Counter-current cascade rinsing: from one tank to a two-tank rinse after buffered HF

Model and conventions

A load of wafers leaves a process bath wet and passes through rinse tanks 1, 2, …, N in that order. The liquid that travels with the load is called drag-out. Fresh water moves the opposite way: it enters tank N, overflows from each tank into the tank with the next lower number, and leaves tank 1 for the drain. Concentrations are amounts of solute per volume of liquid. C₀ belongs to the bath, Cₙ to tank n, and C_N to the last tank.

The results on this page hold under five premises.

P1. The bath concentration C₀ is constant.

P2. Every tank holds the same volume V and is well mixed. The liquid on the load mixes completely with the tank, so both the overflow and the drag-out leave at the concentration of that tank.

P3. Each load carries the same liquid volume v out of the bath and out of every tank, and loads follow one another at intervals τ. The drag-out flow is D = v/τ. It is treated as a continuous flow, except where discrete loads are specified.

P4. The solute is conserved in the liquid: it is not produced, consumed, evaporated, adsorbed or precipitated. Volumes add on mixing.

P5. Fresh water enters at a constant flow Q. It carries no solute, except in Problem 4(c).

The rinse ratio is R = Q/D, with R > 0. The steady dilution ratio of N tanks is K_N = C₀/C_N. By P2, C_N is also the concentration of the liquid left on the wafers after the rinse. A target concentration is written C*, with 0 < C* < C₀, and the corresponding target ratio is K* = C₀/C* > 1.

Problem 1. One tank

Write the solute balance of a single rinse tank. Find its steady concentration, the approach to that value from clean water, and the rinse ratio that meets a target K*.

Solution

The drag-out brings in a volume flow D and removes the same flow, so at constant volume the overflow equals Q. Solute arrives at the rate DC₀. It leaves at the rate DC₁ on the wafers and QC₁ in the overflow:

V dC₁/dt = DC₀ − (D + Q)C₁.

Setting the derivative to zero and dividing by D gives

C₁/C₀ = 1/(1 + R).   (1)

With C₁ = 0 at t = 0, the linear equation has the solution

C₁(t) = [C₀/(1 + R)] [1 − exp(−(D + Q)t/V)].

The tank volume therefore sets the time constant V/(D + Q) and drops out of the steady state. By (1), the target is met at R = K* − 1, so the water demand of one tank grows linearly with the required dilution.

Problem 2. Two tanks in counterflow

Add a second tank, feed the fresh water into it, and let its overflow supply tank 1. Find both steady concentrations and the rinse ratio that meets a target K*.

Solution

In each tank the drag-out entering equals the drag-out leaving, so the overflow is Q throughout. Tank 1 receives solute from the bath and from the overflow of tank 2. Tank 2 receives solute from the drag-out of tank 1. The balances are

V dC₁/dt = DC₀ + QC₂ − (D + Q)C₁,
V dC₂/dt = DC₁ − (D + Q)C₂.   (2)

In the steady state the second line gives C₁ = (1 + R)C₂. Inserting this into the first line gives

C₀ = (1 + R)C₁ − RC₂ = [(1 + R)² − R]C₂,

and hence

C₂/C₀ = 1/(1 + R + R²),   C₁/C₀ = (1 + R)/(1 + R + R²).   (3)

The term (1 + R)² is what two successive dilutions of the form (1) would give, each with its own fresh flow Q. The subtracted R accounts for the solute that the overflow of tank 2 returns to tank 1.

The target requires R² + R + 1 − K* = 0. For K* > 1 the product of the roots is negative, so one root is positive:

R = √(K* − 3/4) − 1/2.   (4)

Problem 3. Any number of tanks

Find the steady concentration in every tank of an N-tank cascade, and in particular in the last one.

Solution

Represent the fresh water by a fictitious tank N + 1 of concentration zero. Every real tank then has the same steady balance,

DCₙ₋₁ + QCₙ₊₁ = (D + Q)Cₙ,   n = 1, …, N.   (5)

Divide by D and rearrange:

Cₙ₋₁ − RCₙ = Cₙ − RCₙ₊₁.

Multiplied by D, the left side is the net solute flow into tank n across its boundary on the bath side: drag-out forward minus overflow backward. The right side is the same quantity one boundary further on. The net flow is thus equal at all boundaries. At the last boundary the incoming water carries no solute, and the right side equals C_N. It follows that

Cₙ₋₁ = RCₙ + C_N,   n = 1, …, N.   (6)

Now work backward from the last tank. One step upstream the concentration is (1 + R)C_N, and two steps upstream it is (1 + R + R²)C_N. If it is (1 + R + … + R^k)C_N at k steps upstream, then (6) multiplies the bracket by R and adds 1, which gives the same form with k + 1 in place of k. By induction the form holds up to k = N, which is the bath:

K_N = 1 + R + R² + … + R^N.   (7)

Each step was forced by the balances, so the steady state is unique. Multiplying (7) by R − 1 cancels all intermediate powers and leaves R^(N+1) − 1. For R ≠ 1 this gives the counter-current cascade formula

C_N/C₀ = (R − 1)/(R^(N+1) − 1).   (8)

Tank n lies N − n steps upstream of the last tank, so the whole profile is

Cₙ/C₀ = (R^(N+1−n) − 1)/(R^(N+1) − 1).   (9)

For N = 1 and N = 2, the sum (7) reproduces (1) and (3).

Problem 4. Limits of the formula

(a) Find the concentrations at R = 1, where (8) has the form 0/0.
(b) Find what adding tanks at fixed R can achieve.
(c) Let the feed water carry the solute at a concentration C_in < C₀, and find the new C_N.

Solution

(a) The sum (7) was obtained without dividing by R − 1. At R = 1 it has N + 1 terms, each equal to 1, so

C_N/C₀ = 1/(N + 1).   (10)

Because (7) is continuous in R, this is also the limit of (8) as R → 1. Equation (6) now says that neighbouring tanks differ by the constant amount C_N. The profile is the straight line Cₙ/C₀ = (N + 1 − n)/(N + 1).

(b) By (7), adding one tank changes the dilution ratio from K_N to RK_N + 1. For R > 1 each added tank therefore multiplies the ratio by more than R, and C_N falls to zero geometrically with N. For R = 1 it falls to zero as 1/(N + 1). For R < 1 the power R^(N+1) tends to zero, and (8) gives

C_N/C₀ → 1 − R   as N → ∞.

This floor follows from the balance of the whole cascade, which is (6) at n = 1 multiplied by D:

DC₀ = QC₁ + DC_N.   (11)

The drain concentration C₁ is below C₀, so the drain removes less than QC₀ per unit time. More than (D − Q)C₀ must then leave on the wafers, whatever the number of tanks.

(c) A concentration that is the same in all tanks satisfies (5). The differences Cₙ − C_in therefore satisfy (5) as well. They equal C₀ − C_in in the bath and zero in the feed, which are the boundary conditions of Problem 3. With K_N standing for the sum (7),

C_N = C_in + (C₀ − C_in)/K_N.

A target can be reached with a finite flow if it lies above C_in, and it then requires K_N ≥ (C₀ − C_in)/(C* − C_in).

Problem 5. Water demand

Compare the cascade with a split feed, in which the same total flow Q is divided equally among N tanks and each tank overflows directly to the drain. Show which arrangement dilutes more, and bound the ratio of the flows that they need for the same target.

Solution

With a split feed, each tank is the single tank of Problem 1 with rinse ratio R/N, and the preceding tank plays the part of the bath. The dilution ratios multiply:

K_split = (1 + R/N)^N.   (12)

By the binomial theorem, the coefficient of R^k in (12) is

N(N − 1)…(N − k + 1)/(k! N^k).

It equals 1 for k = 0 and k = 1, and it is at most 1/k! for k ≥ 2. In (7) every coefficient is 1. For N ≥ 2 the cascade thus dilutes more than the split feed at every positive R.

The sum (7) rises steadily with R from 1 to infinity, so K_N = K* has one positive root. The sum exceeds its last term R^N. It does not exceed (1 + R)^N, whose binomial coefficients are all at least 1. The root is therefore bracketed by

K*^(1/N) − 1 ≤ R < K*^(1/N).   (13)

From (12), the split feed needs R_split = N[K*^(1/N) − 1]. Dividing by the two bounds in (13) gives

N[1 − K*^(−1/N)] < R_split/R ≤ N.

At the same drag-out, the cascade saves a factor in water that tends to N as the target ratio grows. For K* = 10000, solving (7) and (12) gives:

N = 1: R = 9999 in either arrangement
N = 2: cascade R = 99.5, split feed R = 198.0
N = 3: cascade R = 21.2, split feed R = 61.6
N = 4: cascade R = 9.7, split feed R = 36.0

Problem 6. Start-up of two tanks

Show that the two-tank cascade approaches the steady state (3) from any initial state. For tanks that start with clean water, find C₂(t) and decide whether it overshoots.

Solution

Introduce the dimensionless time θ = Dt/V, and let y₁ and y₂ be the deviations of C₁ and C₂ from their steady values. Subtracting the steady balances from (2) removes the source term:

dy₁/dθ = −(1 + R)y₁ + Ry₂,
dy₂/dθ = y₁ − (1 + R)y₂.

Add √R times the second line to the first, and then subtract it instead. The combination y₁ + √R y₂ decays as exp(−λ₁θ) and the combination y₁ − √R y₂ as exp(−λ₂θ), with

λ₁ = 1 + R − √R,   λ₂ = 1 + R + √R.

Both rates are positive, since λ₂ > λ₁ = (√R − 1/2)² + 3/4. Every initial deviation therefore dies out. The longer of the two time constants is

t₁ = V/(Dλ₁).   (14)

For a clean start, C₂ = 0 at θ = 0, and the second line of (2) shows that its derivative vanishes there too. These two conditions fix the amplitudes of the exponentials:

C₂ = (C₀/K₂) {1 − [λ₂ exp(−λ₁θ) − λ₁ exp(−λ₂θ)]/(λ₂ − λ₁)}.   (15)

Since λ₁λ₂ = (1 + R)² − R = K₂, the derivative is

dC₂/dθ = C₀ [exp(−λ₁θ) − exp(−λ₂θ)]/(λ₂ − λ₁).

It is positive for all θ > 0. The concentration rises without overshoot, so the steady value (3) is an upper bound on C₂ throughout a clean start.

Problem 7. Discrete loads in two tanks

Replace the continuous drag-out by separate loads. Each load is dipped in tank 1 and directly afterwards in tank 2, and both dips are taken as instantaneous. In a dip the volume v mixes with the volume V, and then the load withdraws v again. Water flows during the whole interval τ between loads. Find the dilution ratio in the periodic state and compare it with (3).

Solution

Define δ = v/V and s = Qτ/V. The number s counts the tank volumes of water supplied per load, and s/δ = R. Let a₁ and a₂ be the concentrations just after a load has passed, and b₁ and b₂ those just before the next load arrives. The wafers leave with the concentration a₂. Conservation of solute in the two dips gives

(1 + δ)a₁ = b₁ + δC₀,
(1 + δ)a₂ = b₂ + δa₁.

Between loads, the balances are (2) without the drag-out terms: V dC₂/dt = −QC₂ and V dC₁/dt = Q(C₂ − C₁). Integrating them over the interval τ gives

b₂ = a₂ exp(−s),   b₁ = (a₁ + sa₂) exp(−s).

In the periodic state each load finds the same b₁ and b₂. Eliminate these two, and abbreviate p = 1 + δ − exp(−s):

pa₂ = δa₁,   pa₁ = sa₂ exp(−s) + δC₀.

Substituting a₁ = pa₂/δ into the second equation gives the dilution ratio for discrete loads, K_d = C₀/a₂ = (p/δ)² − (s/δ) exp(−s). In terms of R this is

K_d = (1 + Rg)² − R exp(−s),   with g = [1 − exp(−s)]/s.   (16)

Let s → 0 at fixed R, which means enlarging the tanks at fixed flows. Then g → 1 and K_d → 1 + R + R², so the continuous result (3) is recovered.

For s > 0, expand (16) as

K_d = 1 + R[2g − exp(−s)] + R²g².

Here 0 < g < 1, because 0 < 1 − exp(−s) < s. The square bracket is also less than 1, because the inequality 2g < 1 + exp(−s) is a rearrangement of tanh(s/2) < s/2. Hence K_d < K₂: at the same R, discrete loads leave with more solute than (3) predicts.

Finally, raise the water flow at fixed v and V, so that s grows at fixed δ. The derivative

dK_d/ds = [exp(−s)/δ] {1 + s + 2[1 − exp(−s)]/δ}

is positive, and as s → ∞ the dilution ratio rises toward

K_max = (1 + V/v)².   (17)

This is the dilution given by two dips in clean water. With discrete loads, a target K* can thus be met at a finite flow when V > v(√K* − 1), and that flow is unique.

Problem 8. A two-tank cascade after buffered HF

A buffered HF bath is made up to a total fluorine concentration C₀ = 10 mol/L, counted as moles of fluorine atoms in all dissolved forms. Every τ = 5 min, a load of m = 25 wafers of diameter w = 200 mm leaves the bath for a two-tank counter-current rinse. The liquid left on the wafers is to contain at most C* = 1 mmol/L of total fluorine.

Take three assumed parameters: a liquid film of thickness h = 20 µm on both faces of each wafer, a further volume v_c = 20 mL held by the carrier, and a tank volume V = 20 L. The numerical results belong to the model with these assumed values.

(a) Find the drag-out flow.
(b) Find the water flow that meets the target with continuous drag-out, and the concentration sent to the drain.
(c) Compare this flow with those of one tank and of two tanks with a split feed.
(d) Find the effect of doubling the drag-out at the water flow of (b).
(e) Find how long C₂ takes to reach 95 % of its steady value after a clean start.
(f) Check the target for discrete loads, and correct the water flow.

Solution

Reactions among dissolved species move fluorine atoms from one form to another without changing their total. Total fluorine therefore satisfies P4 under the assumption, made here, that the rinse liquid exchanges no fluorine with surfaces, solids or the air. The target ratio is K* = C₀/C* = 10000.

(a) The wetted wafer area is A = 2mπw²/4 = 1.57 m². The film holds hA = 31.4 mL, so each load carries v = hA + v_c = 51.4 mL. The drag-out flow is D = v/τ = 10.3 mL/min.

(b) For N = 2, formula (8) becomes

C₂/C₀ = (R − 1)/(R³ − 1) = 1/(1 + R + R²).

Its inversion (4) gives R = 99.5, so the water flow is Q = RD = 1.02 L/min. Tank 2 then sits at the target, and tank 1 overflows to the drain at C₁ = (1 + R)C₂ = 100.5 mmol/L. By (11), the drain takes the fraction QC₁/(DC₀) = 1 − 1/K* = 99.99 % of the fluorine dragged out of the bath.

(c) By (1), one tank needs Q = (K* − 1)D = 103 L/min, which is 100.5 times the flow of the cascade. By (12), two tanks with a split feed need Q = 2(√K* − 1)D = 2.04 L/min. This is 1.99 times the flow of the cascade, just below the bound of 2 found in Problem 5.

(d) Doubling D at fixed Q halves the rinse ratio to 49.7. Equation (3) then gives C₂ = 3.96 mmol/L, nearly four times the target. Since (3) depends on the flows through their ratio, doubling Q as well restores the target.

(e) At the rinse ratio of (b), the decay rates are λ₁ = 90.5 and λ₂ = 110.5. The longer time constant (14) is t₁ = 21.5 min. Setting the factor in braces in (15) equal to 95 % and solving for the time gives t = 93.0 min. By Problem 6, C₂ stays below the target during this start-up.

(f) At the flow of (b), the water supplied per load is s = 0.256 tank volumes, which gives g = 0.882. Equation (16) yields K_d = 7810. The wafers then leave with 1.28 mmol/L of total fluorine, which exceeds the target.

The tank volume is larger than v(√K* − 1) = 5.09 L, so the ceiling (17), K_max = 1.52 × 10⁵, lies above K* and more water can close the gap. Solving K_d = K* for s at the fixed value δ = 0.00257 gives s = 0.295, or R = 114.8. With discrete loads, the model cascade meets the target of 1 mmol/L at Q = sV/τ = 1.18 L/min, which is 15 % more than the 1.02 L/min required with continuous drag-out.

The water flow Q is varied in the plot, which shows the total fluorine left on the wafers at fixed C₀ = 10 mol/L, v = 51.4 mL, τ = 5 min and V = 20 L. With continuous drag-out, the concentration falls roughly as 1/Q for one tank and as 1/Q² for two, and the cascade reaches the target at about half the flow of the split feed. With discrete loads, the cascade stays close to the continuous result at low flow, but bends away at high flow toward the floor C₀/K_max = 0.066 mmol/L.

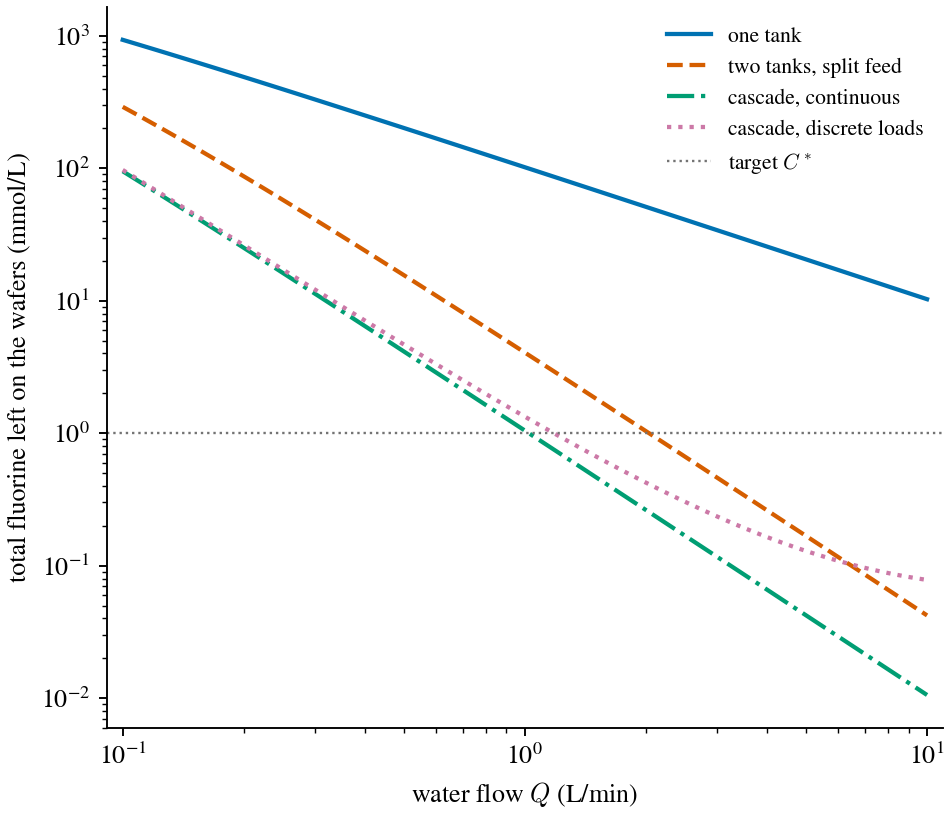

